# Reading a Schottky barrier from the bend in the activation energy

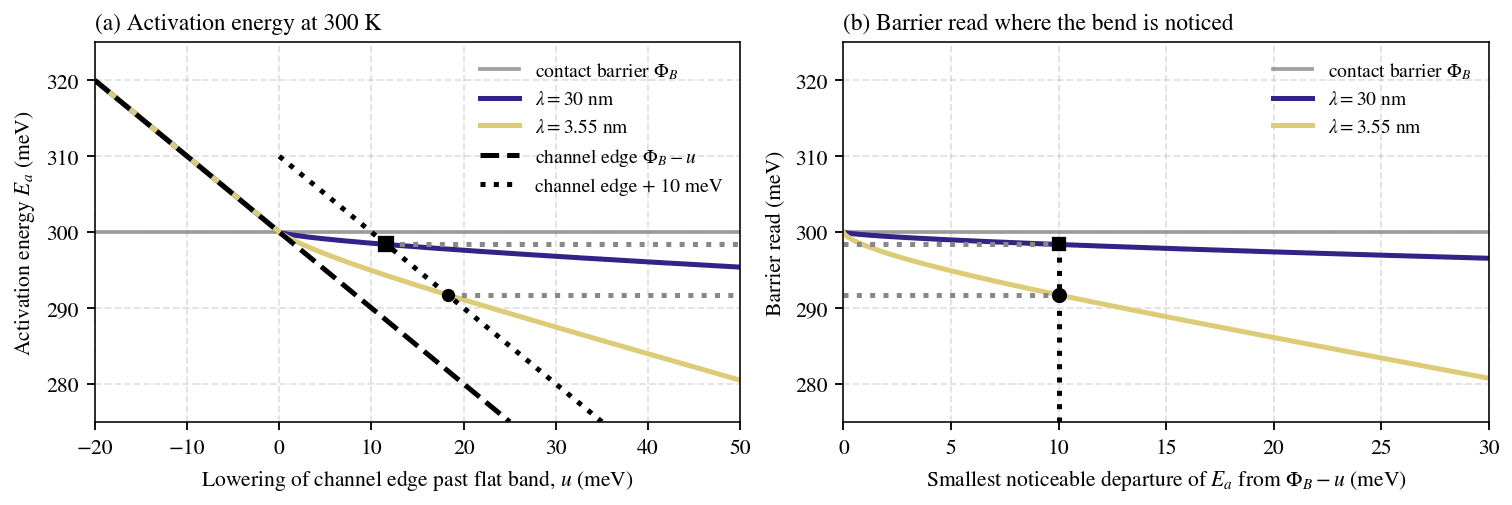

**Panel (a), left of $u=0$: the line to fit.** The method measures the activation energy $E_a$ at many gate voltages, fits the straight part, and takes $E_a$ where the data leave the fit as the contact barrier $\Phi_B$. Here yellow shows between the black dashes because $E_a$ is simply the height of the channel edge, $\Phi_B-u$. The curves come from a model of a ballistic n-type transistor with WKB tunnelling through an exponential barrier of decay length $\lambda$. Parameters are roughly those of few-layer MoS₂.

**Panel (a), the corner at $u=0$: the target.** This is flat band, the one point where $E_a$ equals $\Phi_B$. With no tunnelling, $E_a$ would turn here onto the grey line. Tunnelling admits electrons below the barrier top, so both coloured curves run between grey and dashed.

**Panel (a), the dotted diagonal: the first setting.** A bend must reach some size $\delta$ before it is noticed. Choosing $\delta=10$ meV shifts the fitted line up by that amount, and the method stops where the data cross it. At a crossing $u^*$ the reading is $\Phi_B-u^*+\delta$, so

$$\text{error}=\Phi_B-\text{reading}=u^*-\delta .$$

The threshold alone costs nothing: along the grey line, $u^*=\delta$ and the reading would be exact. What costs is the extra $u$ needed because tunnelling softens the bend.

**Panel (a), circle and square: the same threshold, two devices.** Drop from each marker to the horizontal axis and subtract 10 meV. The circle, at $u^*\approx18$ meV, gives an error of about 8 meV. Do the same for the square: its error is several times smaller, although both bends were caught at the same size.

**Panel (b), yellow curve at 20, 10 and 5 meV: tightening the threshold.** The readings are about 286, 292 and 295 meV, so the errors are 14, 8 and 5 meV. Each halving of $\delta$ removes only about 40% of the error. Better resolution helps, but less than in proportion.

**Panel (b), left axis: extrapolating instead.** Lay a ruler through the yellow curve at 10 and 20 meV and extend it to $\delta=0$. It lands about 3 meV below the grey line, against 8 meV for the better reading; the gap remains because the curve steepens towards the axis. The price is noise. The result is twice the 10 meV reading minus the 20 meV one, so equal, independent scatter in the two grows by $\sqrt{2^2+1^2}\approx2.2$. Counting offset and scatter together (root mean square), extrapolation beats the 10 meV reading alone only if each reading scatters by less than about 4 meV.

**Panel (b), right end of the blue curve: the second setting.** The length $\lambda$ belongs to the device, not to the analysis. Follow blue to $\delta=30$ meV, then go left at that height until you meet yellow, near $\delta=3$ meV. The device with the long barrier tolerates a threshold ten times coarser for the same reading. Its thicker barrier suppresses tunnelling except close to the top, which keeps $E_a$ near $\Phi_B$ after the turn.

**Panel (a), dashed line directly below the circle: where the image force would start the bend.** The drawn curves omit the attraction of an electron to its image in the metal. Including it for $\lambda=3.55$ nm leaves no barrier above the channel edge until $u=18$ meV, so $E_a$ follows the dashed line down to this point, at $300-18=282$ meV. Even a vanishing threshold would give that reading. A 10 meV departure comes only at $u=46$ meV, where the reading is $310-46=264$ meV, below the bottom of the panel. Refining $\delta$, or extrapolating it to zero, finds the start of the bend; it finds $\Phi_B$ only if the bend starts at flat band. That also requires a contact without wave reflection, while reading the barrier directly from $E_a$ requires a barrier and a flat-band voltage that do not drift with temperature.